\textbf{Student.} The Rayleigh--Ritz principle bounds a ground-state energy from above. A Taylor coefficient is not an energy, so why should the fourth-order coefficient obey a minimum principle?

\textbf{Lecturer.} Take a case in which we can write down every term. Let $H=H_0+\lambda V$ with real $\lambda$, $H_0=(p^2+x^2)/2$ and $V=x^4$, in units where $\hbar$, the mass and the frequency are 1, so that $H_0|m\rangle=(m+\tfrac12)|m\rangle$. Expand the ground state and its energy as formal power series, $\psi=\sum_k\lambda^k\psi_k$ and $E=\sum_k\lambda^kE_k$, with $\psi_0=|0\rangle$, $E_0=\tfrac12$ and $\langle\psi_0|\psi_k\rangle=0$ for $k\ge1$. With $A=H_0-E_0$ and $W=V-E_1$, the Schr\"odinger equation gives, for $k\ge1$,
\begin{equation}\label{eq:rec}
A\psi_k=-W\psi_{k-1}+\sum_{j=2}^{k}E_j\psi_{k-j},\qquad E_k=\langle\psi_0|V|\psi_{k-1}\rangle .
\end{equation}
I claim that, for any trial vector $\phi$,
\begin{equation}\label{eq:J4}
\begin{split}
J_4[\phi]={}&\langle\phi|A|\phi\rangle+2\,\mathrm{Re}\langle\phi|W|\psi_1\rangle\\
&-E_2\langle\psi_1|\psi_1\rangle-2E_2\,\mathrm{Re}\langle\phi|\psi_0\rangle\;\ge\;E_4 ,
\end{split}
\end{equation}
with equality at $\phi=\psi_2$.

\textbf{Student.} The oscillator has infinitely many levels. If you truncate it, you change the problem.

\textbf{Lecturer.} Five levels leave $E_4$ unchanged. From $x=(a+a^\dagger)/\sqrt2$, with ladder operators $a$ and $a^\dagger$, the nonzero elements of $V$ are the following and their transposes:
\begin{equation}\label{eq:V}
\begin{aligned}
V_{mm}&=\tfrac34(2m^2+2m+1),\\
V_{m+2,m}&=\tfrac12(2m+3)\sqrt{(m+1)(m+2)},\\
V_{m+4,m}&=\tfrac14\sqrt{(m+1)(m+2)(m+3)(m+4)} .
\end{aligned}
\end{equation}
Hence $\psi_k$ consists of even levels up to $|4k\rangle$, and $\psi_2$ lies in the span of $|0\rangle,|2\rangle,|4\rangle,|6\rangle,|8\rangle$. The coefficient $E_4=\langle0|V|\psi_3\rangle$ needs the components of $\psi_3$ along $|2\rangle$ and $|4\rangle$, and \eqref{eq:rec} obtains them from matrix elements within that span. These five levels are our model, and in it $A=\mathrm{diag}(0,2,4,6,8)$.

The recursion starts with $E_1=\tfrac34$ and
\begin{equation}\label{eq:first}
\psi_1=-\frac{3\sqrt2}{4}|2\rangle-\frac{\sqrt6}{8}|4\rangle,\qquad
E_2=-\frac{21}{8},\qquad
\langle\psi_1|\psi_1\rangle=\frac{39}{32}.
\end{equation}
The numbers $b_m=\langle m|W|\psi_1\rangle$ are then $b_0=E_2$ and
\begin{equation}\label{eq:b}
b_2=-\frac{75\sqrt2}{8},\quad
b_4=-9\sqrt6,\quad
b_6=-\frac{51\sqrt5}{8},\quad
b_8=-\frac{3\sqrt{70}}{8}.
\end{equation}

\textbf{Student.} Then there is trouble already. Put $\phi=\sum_mc_m|m\rangle$. Along $|0\rangle$ there is no curvature, but there is a linear term $2b_0\,\mathrm{Re}\,c_0$, so I can run downhill for ever.

\textbf{Lecturer.} The last term of \eqref{eq:J4} is $-2E_2\,\mathrm{Re}\,c_0$ and cancels yours, because $b_0=E_2$. So $c_0$ drops out, and four independent paraboloids remain. With sums over $m=2,4,6,8$,
\begin{equation}\label{eq:squares}
\begin{split}
J_4&=-E_2\langle\psi_1|\psi_1\rangle+\sum_m\bigl(m|c_m|^2+2b_m\,\mathrm{Re}\,c_m\bigr)\\
&=J_4^{\min}+\sum_m m\left|c_m+\frac{b_m}{m}\right|^2 .
\end{split}
\end{equation}
Writing $S=\sum_m b_m^2/m$, we have
\begin{equation}\label{eq:min}
\begin{split}
J_4^{\min}&=-E_2\langle\psi_1|\psi_1\rangle-S\\
&=\frac{819-22500-31104-8670-315}{2^8}
=-\frac{30885}{128} .
\end{split}
\end{equation}
The minimum lies at $c_m=-b_m/m$, which with $c_0=0$ is the solution $\psi_2$ of \eqref{eq:rec}. None of the four $b_m$ vanishes, so no smaller set of oscillator levels contains $\psi_2$. Any level outside the model has $b_m=0$ and adds $m|c_m|^2\ge0$, so a larger basis cannot lower the minimum.

\textbf{Student.} You have found a minimum. You have not shown that it is $E_4$.

\textbf{Lecturer.} Then compute $E_4$ without the functional. At $k=3$, \eqref{eq:rec} gives
\begin{equation}
\langle2|\psi_3\rangle=-\frac{1527\sqrt2}{2^5},\qquad
\langle4|\psi_3\rangle=-\frac{4187\sqrt6}{2^7},
\end{equation}
and therefore
\begin{equation}\label{eq:E4}
E_4=\frac{3\sqrt2}{2}\langle2|\psi_3\rangle+\frac{\sqrt6}{2}\langle4|\psi_3\rangle=-\frac{30885}{128} .
\end{equation}
This equals \eqref{eq:min}, which proves the claim for the oscillator. If you admit the levels into $\phi$ one at a time, each lowers the attainable minimum by $b_m^2/m$:
\begin{center}
\begin{tabular}{lrr}
\hline
Levels in $\phi$ & Lowest $J_4$ & Excess over $E_4$\\
\hline
none & $3.199$ & $244.488$\\
$2$ & $-84.691$ & $156.598$\\
$2,4$ & $-206.191$ & $35.098$\\
$2,4,6$ & $-240.059$ & $1.230$\\
$2,4,6,8$ & $-241.289$ & $0$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Since $\langle\psi_2|W|\psi_1\rangle=-S$, the shorter expression $L[\phi]=\mathrm{Re}\langle\phi|W|\psi_1\rangle-E_2\langle\psi_1|\psi_1\rangle$ also gives $E_4$ at $\phi=\psi_2$. Why carry the quadratic term?

\textbf{Lecturer.} Give $\psi_2$ a real relative error $\eta$, so that $\phi=(1+\eta)\psi_2$. Then
\begin{equation}
L=E_4-\eta S,\qquad J_4=E_4+\eta^2S,\qquad S=244.488.
\end{equation}
The error of $L$ is linear in $\eta$ and takes either sign, while that of $J_4$ is quadratic and nonnegative. For $\eta=0.1$ you get $L=-265.74$, below $E_4$, and $J_4=-238.84$, above it.

Compare $J_4$ with $L$ in the figure, where both are plotted against $\eta$ for $\phi=(1+\eta)\psi_2$, with $\psi_1$ kept exact. The straight line $L$ crosses $E_4=-241.29$ at $\eta=0$, so it is no bound. The parabola $J_4$ only touches that value there and lies above it for either sign of the error.

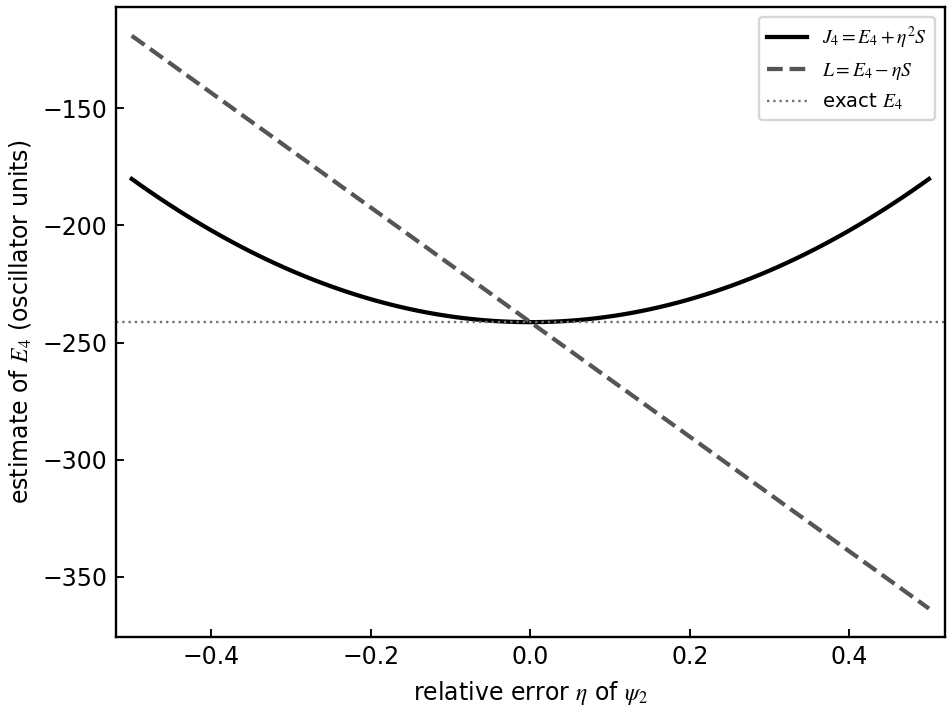

\textbf{Student.} And if the error is in $\psi_1$ instead?

\textbf{Lecturer.} Then the bound is lost. Replace $\psi_1$ by $(1+\eta)\psi_1$ in \eqref{eq:J4}, keeping $E_1$, $E_2$ and $c_0=0$. Each $b_m$ gains a factor $1+\eta$, and both terms of $J_4^{\min}$ gain its square. The minimum becomes $(1+\eta)^2E_4$, which for the same $\eta$ is $-291.96$, below $E_4$. That the lower orders solve \eqref{eq:rec} is thus a premise of the principle.

\textbf{Student.} All this used the matrix elements of $x^4$. What survives for another Hamiltonian, or at higher order?

\textbf{Lecturer.} The sum of squares survives. Let $H_0$ and $V$ be Hermitian and independent of $\lambda$, and let $\psi_0$ be a normalized nondegenerate eigenvector of $H_0$. Suppose that \eqref{eq:rec} has solutions and that the matrix elements below are finite. For $n\ge1$ take
\begin{equation}
\Psi=\sum_{k=0}^{n-1}\lambda^k\psi_k+\lambda^n\phi=\psi+\chi,\qquad
\chi=\lambda^n\delta+O(\lambda^{n+1}),
\end{equation}
where $\delta=\phi-\psi_n$. Since $(H-E)\psi=0$ order by order, $\langle\Psi|H-E|\Psi\rangle=\langle\chi|H-E|\chi\rangle$. Also $\langle\Psi|\Psi\rangle=1+O(\lambda)$, so the Rayleigh quotient is
\begin{equation}\label{eq:R}
R=\frac{\langle\Psi|H|\Psi\rangle}{\langle\Psi|\Psi\rangle}
=E+\lambda^{2n}\langle\delta|A|\delta\rangle+O(\lambda^{2n+1}).
\end{equation}
Define $J_{2n}[\phi]$ as the coefficient of $\lambda^{2n}$ in $R$. Then
\begin{equation}\label{eq:gen}
J_{2n}[\phi]=E_{2n}+\langle\phi-\psi_n|A|\phi-\psi_n\rangle .
\end{equation}
The Hessian, by which I mean the operator in the quadratic term, is $A=H_0-E_0$ for every $n$. If $\psi_0$ is the ground state, then $A\ge0$, and $J_{2n}\ge E_{2n}$ with equality if and only if $\phi-\psi_n$ is a multiple of $\psi_0$. This answers your first question: $R$ and $E$ agree through order $2n-1$, so the Rayleigh--Ritz inequality falls on the coefficient of order $2n$.

\textbf{Student.} But \eqref{eq:gen} contains the unknown $\psi_n$. Is it your functional at all?

\textbf{Lecturer.} Put $u_k=\psi_k$ for $k<n$ and $u_n=\phi$, and collect $\lambda^{2n}$ in $\langle\Psi|H-R|\Psi\rangle=0$:
\begin{equation}\label{eq:explicit}
J_{2n}[\phi]=\langle\phi|A|\phi\rangle+2\,\mathrm{Re}\langle\phi|V|\psi_{n-1}\rangle
-\sum_{\substack{0\le i,j\le n\\ 0<i+j<2n}}E_{2n-i-j}\langle u_i|u_j\rangle .
\end{equation}
For $n=2$ this is \eqref{eq:J4}, since $E_3$ multiplies $2\,\mathrm{Re}\langle\psi_0|\psi_1\rangle=0$. So \eqref{eq:squares} is \eqref{eq:gen} written in the eigenbasis of $A$. For $n=3$,
\begin{equation}
\begin{aligned}
J_6[\phi]&=\langle\phi|A|\phi\rangle+2\,\mathrm{Re}\langle\phi|r\rangle+K,\\
r&=W\psi_2-E_2\psi_1-E_3\psi_0,\\
K&=-E_2\langle\psi_2|\psi_2\rangle-2E_3\,\mathrm{Re}\langle\psi_1|\psi_2\rangle-E_4\langle\psi_1|\psi_1\rangle .
\end{aligned}
\end{equation}
For the oscillator $E_3=333/16$, and $r=-A\psi_3$ lies in the levels $|2\rangle,|4\rangle,\dots,|12\rangle$. Completing the squares with the same weights $m$ gives
\begin{equation}
J_6^{\min}=K-\sum_{m=2,4,\dots,12}\frac{\langle m|r\rangle^2}{m}
=867.30-64850.11=-63982.81,
\end{equation}
which equals $E_6=\langle0|V|\psi_5\rangle$ from the recursion.

\textbf{Student.} You did not need the ground state to derive \eqref{eq:gen}. Do excited states have a minimum too?

\textbf{Lecturer.} They keep the stationary point, but $A$ acquires a negative direction for each lower level. Take $\psi_0=|2\rangle$, so that $A=H_0-\tfrac52$. For real $t$, the error $\delta=t|0\rangle$ changes $J_{2n}$ by $-2t^2$, and $\delta=t|4\rangle$ changes it by $+2t^2$, so $\psi_n$ is a saddle point. With a nondegenerate ground state and the true $\psi_0,\dots,\psi_{n-1}$, there is no negative direction, and $E_{2n}$ is the minimum of $J_{2n}$.